## Mass reversal and the HH1–LH1 anticrossing gap

**Result.** Let $\gamma_1,\gamma_2,\gamma_3$ be the Luttinger parameters, with $\gamma_1>2\gamma_2>0$, and let $D=E_{LH1}-E_{HH1}>0$ be the subband spacing at in-plane wavevector $k=0$. The heavy hole (HH) has the larger mass along the growth axis, but the smaller diagonal in-plane mass:

$$m_{HH}^{\parallel}=\frac{m_0}{\gamma_1+\gamma_2},\qquad m_{LH}^{\parallel}=\frac{m_0}{\gamma_1-\gamma_2}.$$

The uncoupled subbands therefore cross at $k_c$. Coupling separates them there by $\Delta_c$, and their smallest separation at equal $k$, the anticrossing gap $\Delta_{min}$, lies at a smaller wavevector $k_m$:

$$\frac{\hbar^2k_c^2}{2m_0}=\frac{D}{2\gamma_2},\qquad \Delta_c=rD,\qquad \Delta_{min}=\frac{rD}{\sqrt{1+r^2}},\qquad k_m=\frac{k_c}{\sqrt{1+r^2}},$$

$$r=\sqrt3\,\frac{\bar\gamma}{\gamma_2}\,I,\qquad \bar\gamma=\frac{\gamma_2+\gamma_3}{2}.$$

Here $I>0$ is the overlap of the normalised HH1 and LH1 envelopes.

**Premises.** Hole energies count as positive, and $z\parallel[001]$ is the growth axis. The well is symmetric, the Luttinger parameters are uniform, the in-plane dispersion is taken as axial, and only HH1 and LH1 are kept.

### Problem

A model of a compressively strained InGaAs/GaAs laser well with indium fraction 0.2 has width $L$ = 8 nm. Its assumed parameters are $\gamma_1$ = 9, $\gamma_2$ = 3 and $\gamma_3$ = 4 throughout the structure, and well depths $V_H$ = 100 meV for heavy and $V_L$ = 40 meV for light holes (LH). Both depths are measured from a common barrier edge and include band offset and strain. Find $D$, $I$, $k_c$, $\Delta_c$, $k_m$ and $\Delta_{min}$.

### Solution

**1. Masses and coupling.** Write $A=\hbar^2/2m_0$ = 38.1 meV nm². With spin-3/2 matrices $J_i$, the Luttinger Hamiltonian is

$$H=A\Big[(\gamma_1+\tfrac52\gamma_2)\mathbf k^2-2\gamma_2\sum_i k_i^2J_i^2-2\gamma_3\sum_{i<j}k_ik_j(J_iJ_j+J_jJ_i)\Big].$$

Its diagonal elements are

$$\begin{aligned}
HH:&\quad A[(\gamma_1+\gamma_2)k^2+(\gamma_1-2\gamma_2)k_z^2],\\
LH:&\quad A[(\gamma_1-\gamma_2)k^2+(\gamma_1+2\gamma_2)k_z^2].
\end{aligned}$$

In units of $m_0$, the masses along $z$ are 0.333 (HH) and 0.0667 (LH). In the plane they are 0.0833 (HH) and 0.167 (LH), so the order is reversed.

The element between $J_z=3/2$ and $-1/2$ is

$$R=-\sqrt3A[\gamma_2(k_x^2-k_y^2)-2i\gamma_3k_xk_y].$$

The bracket equals $\bar\gamma(k_x-ik_y)^2+\tfrac12(\gamma_2-\gamma_3)(k_x+ik_y)^2$. The axial premise drops the second term, leaving $|R|=\sqrt3A\bar\gamma k^2$.

The element between $3/2$ and $1/2$ is linear in $k_z$. It vanishes between the even envelopes HH1 and LH1. Two blocks with equal eigenvalues remain.

**2. Envelopes.** For $j=H,L$ let $b_H=\gamma_1-2\gamma_2$, $b_L=\gamma_1+2\gamma_2$ and $s=2|z|/L$. The ground envelope is proportional to $\cos\theta_js$ for $s<1$ and to $\cos\theta_j\,e^{-\eta_j(s-1)}$ for $s>1$. Continuity of its slope gives $\eta_j=\theta_j\tan\theta_j$. The wave equation gives $\theta_j^2+\eta_j^2=p_j^2$, hence

$$\cos\theta_j=\frac{\theta_j}{p_j},\qquad p_j=\frac L2\sqrt{\frac{V_j}{Ab_j}},\qquad 0<\theta_j<\frac{\pi}{2}.$$

The roots are $\theta_H$ = 1.23 and $\theta_L$ = 0.764. The confinement energy above each well edge is $V_j\cos^2\theta_j$, so each level lies $V_j\sin^2\theta_j$ below the barrier edge. Thus

$$D=V_H\sin^2\theta_H-V_L\sin^2\theta_L,$$

which gives $D$ = 89.1 meV − 19.1 meV = 70.0 meV.

The squared norm of each unnormalised envelope is $(L/2)(1+1/\eta_j)$. Integrating the product inside and outside the well gives

$$I=\frac{2\cos\theta_H\cos\theta_L}{\sqrt{(1+1/\eta_H)(1+1/\eta_L)}}\left[\frac{\eta_H-\eta_L}{\theta_H^2-\theta_L^2}+\frac1{\eta_H+\eta_L}\right],$$

so $I$ = 0.878.

**3. Crossing.** Put $X=Ak^2$. Equating $E_{HH1}+(\gamma_1+\gamma_2)X$ and $E_{LH1}+(\gamma_1-\gamma_2)X$ gives $X_c=D/2\gamma_2$ = 11.7 meV. Therefore $k_c=\sqrt{X_c/A}$ = 0.553 nm⁻¹.

**4. Separation.** The coupling between the subbands has magnitude $\sqrt3\bar\gamma IX$. The two eigenvalues of the $2\times2$ block differ by

$$\Delta=\sqrt{(D-2\gamma_2X)^2+(2\sqrt3\,\bar\gamma IX)^2}=D\sqrt{(1-u)^2+r^2u^2},\qquad u=\frac{X}{X_c}.$$

At $u=1$ this is $\Delta_c=rD$. Completing the square,

$$(1-u)^2+r^2u^2=(1+r^2)\left(u-\frac1{1+r^2}\right)^2+\frac{r^2}{1+r^2},$$

which puts the minimum at $u=1/(1+r^2)$ and proves the remaining formulas.

Here $r$ = 1.78, so:

| Quantity | Value |
|---|---|
| $\Delta_c$ | 124 meV |
| $k_m$ | 0.272 nm⁻¹ |
| $\Delta_{min}$ | 61.0 meV |

In this model $\Delta_c$ exceeds $D$, because $r>1$, whereas $\Delta_{min}$ is smaller than $D$.

The plot below shows the subband energies, measured from the heavy-hole well edge, against $k$ with and without coupling, for the 8 nm well and the parameters of the problem. The uncoupled subbands cross at $k_c$, whereas the coupled ones stay apart and are closest at the smaller wavevector $k_m$.

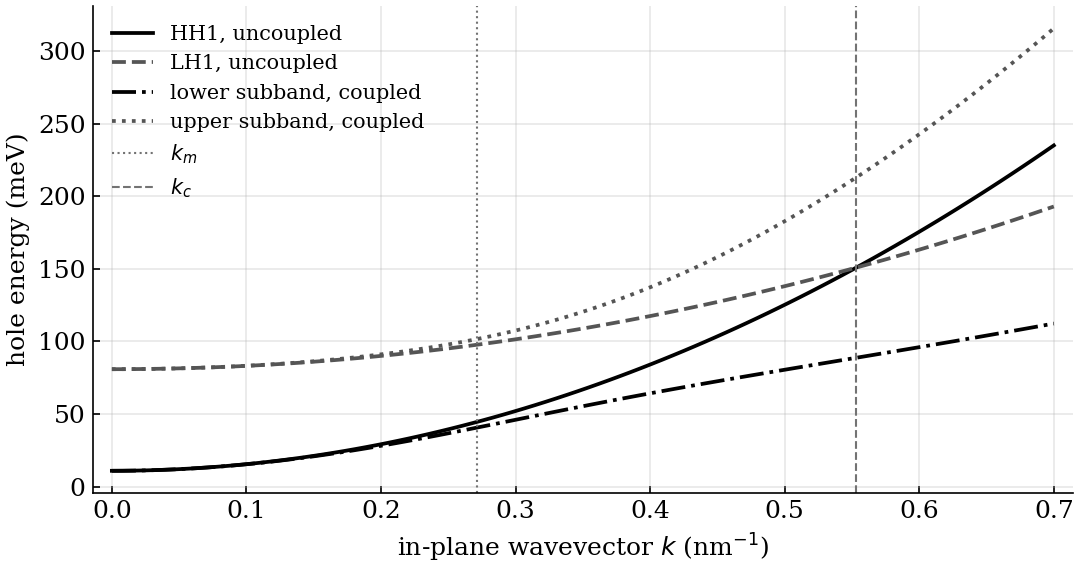

